# Detailed balance of band-integrated multiphonon rates

Dear Marta,

When the band electrons and the trap are each in thermal equilibrium at the lattice temperature, the ratio of your capture and emission rates depends on two energies and that temperature. In that case the band structure, the tunnelling barrier and the lattice relaxation set the rates themselves but cancel from the ratio. The seven problems below prove this and apply it to a model oxide trap facing the silicon conduction band.

Conventions: electron energies count upward. Capture moves an electron from the band to the trap, at a rate $k_c$ per empty trap. Emission is the reverse, at a rate $k_e$ per filled trap. $T$ is the lattice temperature, $k$ is Boltzmann's constant, $q>0$ is the elementary charge, and $E_F$ is the Fermi level of the electron reservoir.

## Problem 1. Lineshapes from microstates

An empty defect has microstates $i$ with energies $\varepsilon_i$, and a filled one has microstates $j$ with energies $\varepsilon_j$. Spin and vibration are both included. Each charge state is in internal thermal equilibrium at $T$, and the coupling to the band is weak enough for Fermi's golden rule. Find the ratio of the capture and emission lineshapes at carrier energy $E$.

**Solution.** The thermal weights are

$$p_i=\frac{e^{-\varepsilon_i/kT}}{Z_0},\qquad p_j=\frac{e^{-\varepsilon_j/kT}}{Z_1},$$

where $Z_0$ and $Z_1$ are the partition functions of the empty and the filled defect. Let $s_{ij}(E)\ge 0$ be the squared matrix element between $i$ plus a band electron and $j$, averaged over the band states at $E$ and divided by a common electronic factor $|M(E)|^2$. The Hamiltonian is Hermitian, so the same $s_{ij}$ serves both directions:

$$A_c(E)=\sum_{ij}p_i\,s_{ij}\,\delta(E+\varepsilon_i-\varepsilon_j),\qquad A_e(E)=\sum_{ij}p_j\,s_{ij}\,\delta(E+\varepsilon_i-\varepsilon_j).$$

The delta function enforces $\varepsilon_j-\varepsilon_i=E$. In every term that contributes,

$$\frac{p_i}{p_j}=\frac{Z_1}{Z_0}\,e^{(\varepsilon_j-\varepsilon_i)/kT}=\frac{Z_1}{Z_0}\,e^{E/kT}.$$

This factor is the same for all pairs at a given $E$, so it comes out of the sum. Define the trap level as the free-energy difference

$$E_T=-kT\ln\frac{Z_1}{Z_0}.$$

Then

$$A_c(E)=e^{(E-E_T)/kT}A_e(E).\tag{1}$$

Degeneracy is already inside $E_T$. If the empty defect has one state at $\varepsilon_0$ and the filled one has two spin states at $\varepsilon_1$, then $E_T=\varepsilon_1-\varepsilon_0-kT\ln 2$. Another factor of two in the rate ratio would count the spin twice.

## Problem 2. Lineshapes you can compute with

Take one classical coordinate $Q$, with one electronic state per charge state and no spin. With the electron in the band at $E$, the energy is $V_0=E+\tfrac{1}{2}KQ^2$. With the electron in the trap it is $V_1=E_T+\tfrac{1}{2}K(Q-Q_1)^2$, with $K,Q_1>0$. Transitions occur where $V_0=V_1$. Find both lineshapes and check (1).

**Solution.** Write $\Delta=E-E_T$ and define the relaxation energy $\Lambda=\tfrac{1}{2}KQ_1^2$. Then

$$V_0-V_1=\Delta-\Lambda+KQ_1Q,$$

which vanishes at $Q_c=(\Lambda-\Delta)/(KQ_1)$. The capture lineshape is the thermal average of $\delta(V_0-V_1)$ over the empty defect. It equals the probability density at the crossing divided by the slope $KQ_1$:

$$A_c=\frac{1}{KQ_1}\sqrt{\frac{K}{2\pi kT}}\;e^{-KQ_c^2/2kT}.$$

Since $K^2Q_1^2=2\Lambda K$, this becomes

$$A_c(E)=\frac{1}{\sqrt{4\pi\Lambda kT}}\exp\!\left[-\frac{(\Lambda-\Delta)^2}{4\Lambda kT}\right].\tag{2}$$

For emission the thermal density is centred at $Q_1$. The distance to the crossing is $Q_c-Q_1=-(\Lambda+\Delta)/(KQ_1)$, so

$$A_e(E)=\frac{1}{\sqrt{4\pi\Lambda kT}}\exp\!\left[-\frac{(\Lambda+\Delta)^2}{4\Lambda kT}\right].\tag{3}$$

The two exponents differ by

$$\frac{(\Lambda+\Delta)^2-(\Lambda-\Delta)^2}{4\Lambda kT}=\frac{\Delta}{kT},$$

which is (1). The two parabolas have equal curvature, hence equal partition functions measured from their minima. The difference of the minima is therefore the free-energy level of Problem 1.

The relaxation energy fixes the barriers $(\Lambda\mp\Delta)^2/4\Lambda$, and it has dropped out of the ratio.

## Problem 3. Integration over the band

The electrons occupy the band with the Fermi function

$$f(E)=\frac{1}{e^{(E-E_F)/kT}+1}$$

at the lattice temperature. Collect the density of states $D(E)$ and the electronic coupling in $g(E)=(2\pi/\hbar)D(E)|M(E)|^2\ge0$. The tunnelling factor is part of $|M|^2$. Find $k_c/k_e$.

**Solution.** Capture needs an occupied band state and emission an empty one:

$$k_c=\int g\,f\,A_c\,dE,\qquad k_e=\int g\,(1-f)\,A_e\,dE.$$

Let both integrals be finite and $k_e$ positive. The Fermi function satisfies

$$\frac{f}{1-f}=e^{-(E-E_F)/kT}.$$

Insert this and (1) into the capture integrand:

$$g\,f\,A_c=g\,(1-f)\,A_e\;e^{-(E-E_F)/kT}\,e^{(E-E_T)/kT}=e^{(E_F-E_T)/kT}\,g\,(1-f)\,A_e.$$

The carrier energy has cancelled from the exponential. What remains is a constant, and it leaves the integral:

$$\boxed{\;\frac{k_c}{k_e}=e^{(E_F-E_T)/kT}\;}\tag{4}$$

The cancellation happens at each energy separately, before any integration, so the shape of $g$ plays no part. The proof uses Fermi occupation at the lattice temperature, relation (1), and the same $g$ in both directions. It places no restriction on how degenerate the electron gas is.

## Problem 4. What your traces deliver

A single trap switches with constant rates $k_c$ and $k_e$. Find its occupation $P(t)$ and its mean capture and emission times. Then show how two bias points yield the depth $x$ of the trap, measured from the interface.

**Solution.** The occupation obeys

$$\frac{dP}{dt}=k_c(1-P)-k_eP.$$

Its solution is

$$P(t)=P_\infty+\left[P(0)-P_\infty\right]e^{-(k_c+k_e)t},\qquad P_\infty=\frac{k_c}{k_c+k_e}.$$

With (4), the stationary occupation is a Fermi function evaluated at the trap level:

$$P_\infty=\frac{1}{1+e^{(E_T-E_F)/kT}}.$$

The waiting time for capture has the density $k_ce^{-k_ct}$, with mean $\tau_c=1/k_c$. Likewise $\tau_e=1/k_e$. Therefore

$$kT\ln\frac{\tau_c}{\tau_e}=E_T-E_F.\tag{5}$$

Now let a uniform oxide field $F$, positive when it points from the gate to the silicon, lower the trap level by $qFx$. Let $E_C$ be the conduction-band edge at the interface, $\epsilon_0$ the trap level above $E_C$ at zero field, and $\eta=E_F-E_C$. Then

$$kT\ln\frac{\tau_c}{\tau_e}=\epsilon_0-qFx-\eta.$$

Subtract the equation for a stress bias (s) from that for a recovery bias (r):

$$x=\frac{kT\left[\ln(\tau_c/\tau_e)_r-\ln(\tau_c/\tau_e)_s\right]+\eta_r-\eta_s}{q(F_s-F_r)}.\tag{6}$$

The unknown $\epsilon_0$ has gone. The movement of the Fermi level in the silicon, $\eta_r-\eta_s$, has not. Omitting it shifts the extracted depth by $-(\eta_r-\eta_s)/[q(F_s-F_r)]$.

## Problem 5. What the common temperature does

Let the band occupation $f$ be any continuous function with $0<f<1$, while the lattice stays at $T$ and (1) holds with a continuous, positive $A_e$. For which $f$ is $k_c/k_e$ independent of $g$? What happens when the electrons have their own temperature $T_h>T$?

**Solution.** Define

$$\rho(E)=\frac{f(E)}{1-f(E)}\,e^{(E-E_T)/kT}.$$

Then $g\,f\,A_c=g\,(1-f)\,A_e\,\rho$, and the ratio is a weighted mean:

$$\frac{k_c}{k_e}=\frac{\int g(1-f)A_e\,\rho\,dE}{\int g(1-f)A_e\,dE}=\langle\rho\rangle_e.\tag{7}$$

Choose $g$ to be nonzero in a narrow window around an energy $E_1$. As the window shrinks, the ratio tends to $\rho(E_1)$. If the ratio is to be the same for every $g$, then $\rho$ must be constant. Write the constant as $e^{(E_F-E_T)/kT}$, which defines $E_F$. Then

$$\frac{f}{1-f}=e^{-(E-E_F)/kT},$$

and $f$ is the Fermi function at the lattice temperature. Under the stated premises, the condition used in Problem 3 is thus necessary as well as sufficient.

For hot electrons with quasi-Fermi level $\mu$ and temperature $T_h$, $f/(1-f)=e^{-(E-\mu)/kT_h}$. Equation (7) then gives

$$\frac{k_c}{k_e}=e^{(\mu-E_T)/kT}\,H,\qquad H=\left\langle\exp\!\left[\frac{E-\mu}{k}\left(\frac1T-\frac1{T_h}\right)\right]\right\rangle_e.\tag{8}$$

If all band states lie above $\mu$, every exponent in the mean is positive and $H>1$. At fixed $\mu$, heating the electrons then tips the balance toward capture, by an amount that depends on $g$. Reading such data with (5) would assign the trap a level that is too low by $kT\ln H$.

## Problem 6. The tunnelling factor under bias

An electron of energy $E$, measured from $E_C$, tunnels elastically to depth $x$. It passes under a barrier of height $\Phi$ tilted by the field $F>0$. The tunnelling mass is $m_t$, and $E<\Phi-qFx$. Find the WKB factor $\theta$ and build a model for $g$.

**Solution.** At distance $u$ from the interface the barrier stands $\Phi-E-qFu$ above the electron. Hence

$$\ln\theta=-\frac{2\sqrt{2m_t}}{\hbar}\int_0^x\sqrt{\Phi-E-qFu}\;du.$$

The integral is elementary:

$$\ln\theta=-\frac{4\sqrt{2m_t}}{3\hbar qF}\left[(\Phi-E)^{3/2}-(\Phi-E-qFx)^{3/2}\right].\tag{9}$$

For $F\to0$ the bracket tends to $\tfrac{3}{2}qFx\sqrt{\Phi-E}$, and $\ln\theta$ becomes $-2x\sqrt{2m_t(\Phi-E)}/\hbar$, the rectangular-barrier result. The integrand decreases when $E$ or $F$ increases, so $\theta$ grows with both.

For a parabolic band cut off at width $W$, the density of states is proportional to $\sqrt E$. With the remaining coupling taken as constant,

$$g(E)=g_0\sqrt{E/W}\;\theta(E,F),\qquad 0<E<W,\tag{10}$$

and $g=0$ elsewhere. The constant $g_0$ is a rate.

## Problem 7. Silicon conduction band and an oxide trap

Compute the rates of a model oxide trap at two biases, at 300 K. Under stress the oxide field is 0.5 V/nm and $E_F-E_C$ is −0.05 eV. In recovery the field is 0.1 V/nm and the Fermi level at the interface sits at midgap. The silicon gap is 1.12 eV at 300 K (compiled value, Wing 2021).

The trap and barrier parameters are assumed:

- depth $x$ = 1 nm
- zero-field level $\epsilon_0$ = 0.4 eV above $E_C$
- relaxation energy $\Lambda$ = 2 eV
- barrier $\Phi$ = 3 eV
- tunnelling mass 0.4 electron masses
- band width $W$ = 2 eV
- $g_0$ = 10¹³ s$^{-1}$

All rates below belong to this model.

**(a) Rates and their ratio.** Put (2), (3) and (10) into the integrals of Problem 3, with $E_T-E_C=\epsilon_0-qFx$. Numerical integration over the band gives:

| Quantity | Stress | Recovery |
|---|---|---|
| $E_F-E_C$ (eV) | −0.0500 | −0.560 |
| $E_T-E_C$ (eV) | −0.100 | 0.300 |
| $k_c$ (s$^{-1}$) | 0.00753 | 5.81 × 10⁻¹⁵ |
| $k_e$ (s$^{-1}$) | 0.00109 | 1.63 |
| $k_c/k_e$ from the integrals | 6.92 | 3.57 × 10⁻¹⁵ |
| $e^{(E_F-E_T)/kT}$ | 6.92 | 3.57 × 10⁻¹⁵ |

The last two rows agree, as (4) requires.

**(b) A different band.** Replace $g$ under stress by the constant $g_0$ over the same width, with no tunnelling factor. The capture rate rises to 2160 s$^{-1}$ and the emission rate to 313 s$^{-1}$. Their ratio is 6.92, the value found before. A measured ratio therefore carries no information on the barrier, while the individual rates do.

**(c) Charging and recovery.** The trap starts empty and is stressed for 100 s. By Problem 4 its occupation reaches 0.505, on the way to the stationary value 0.874. After a further 1 s at the recovery bias it is 0.0991. The stationary occupation is fixed by (4) alone, and the pace is fixed by $k_c+k_e$, which needs the full integrals.

**(d) Depth from the times.** Feed the four integrated rates into (6) as if they were your readings. The result is 1 nm, the depth that was put in. Without the term $\eta_r-\eta_s$ the same readings would give 2.27 nm. The Fermi level at the interface moves by 0.510 eV between the two biases, and that movement would be booked as depth.

**(e) Hot electrons.** Keep the lattice at 300 K and the quasi-Fermi level at its stress value, but give the electrons an assumed temperature of 400 K. The factor $H$ in (8) is 4.49 for the band (10) and 3.03 for the constant $g_0$ of part (b). Both exceed 1, since every band state lies above $\mu$. They differ because (10) rises with energy and so gives more weight to the electrons for which the exponential in (8) is larger. Read with (5), the first case would place the trap level 38.8 meV too low.

The hot-electron average in (8) is plotted here as $H$ against the electron temperature $T_h$ for both bands, with the lattice at 300 K, the oxide field at 0.5 V/nm and $\mu-E_C$ at −0.05 eV. The two curves start together at $H=1$, where the electrons share the lattice temperature, and separate as the electrons are heated.

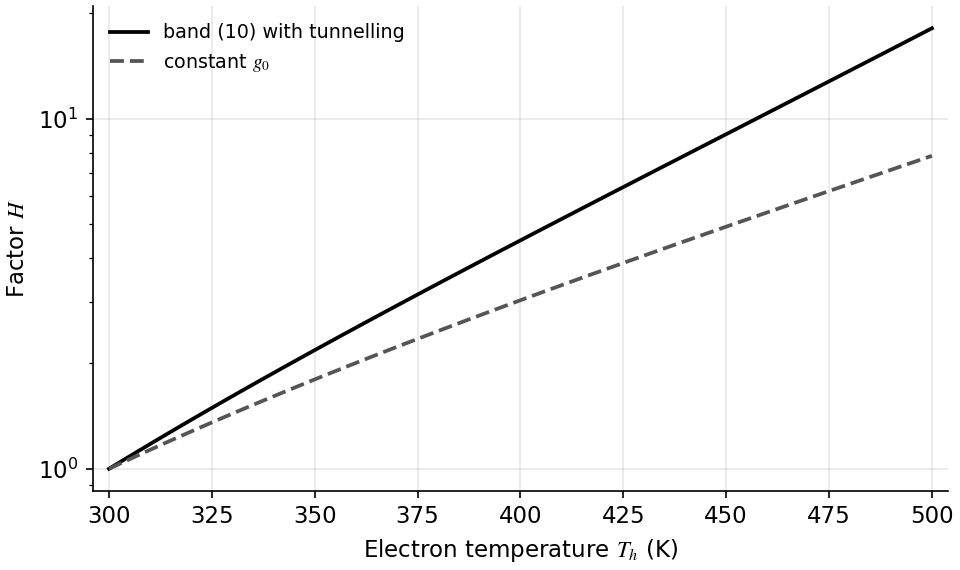

For your analysis this means: take $E_T$ and $x$ from the ratios at biases where the electrons share the lattice temperature, with $\eta$ known at each bias. Then use the separate rates to constrain $\Lambda$ and the tunnelling parameters, which the ratios cannot see.

Yours,
Henrik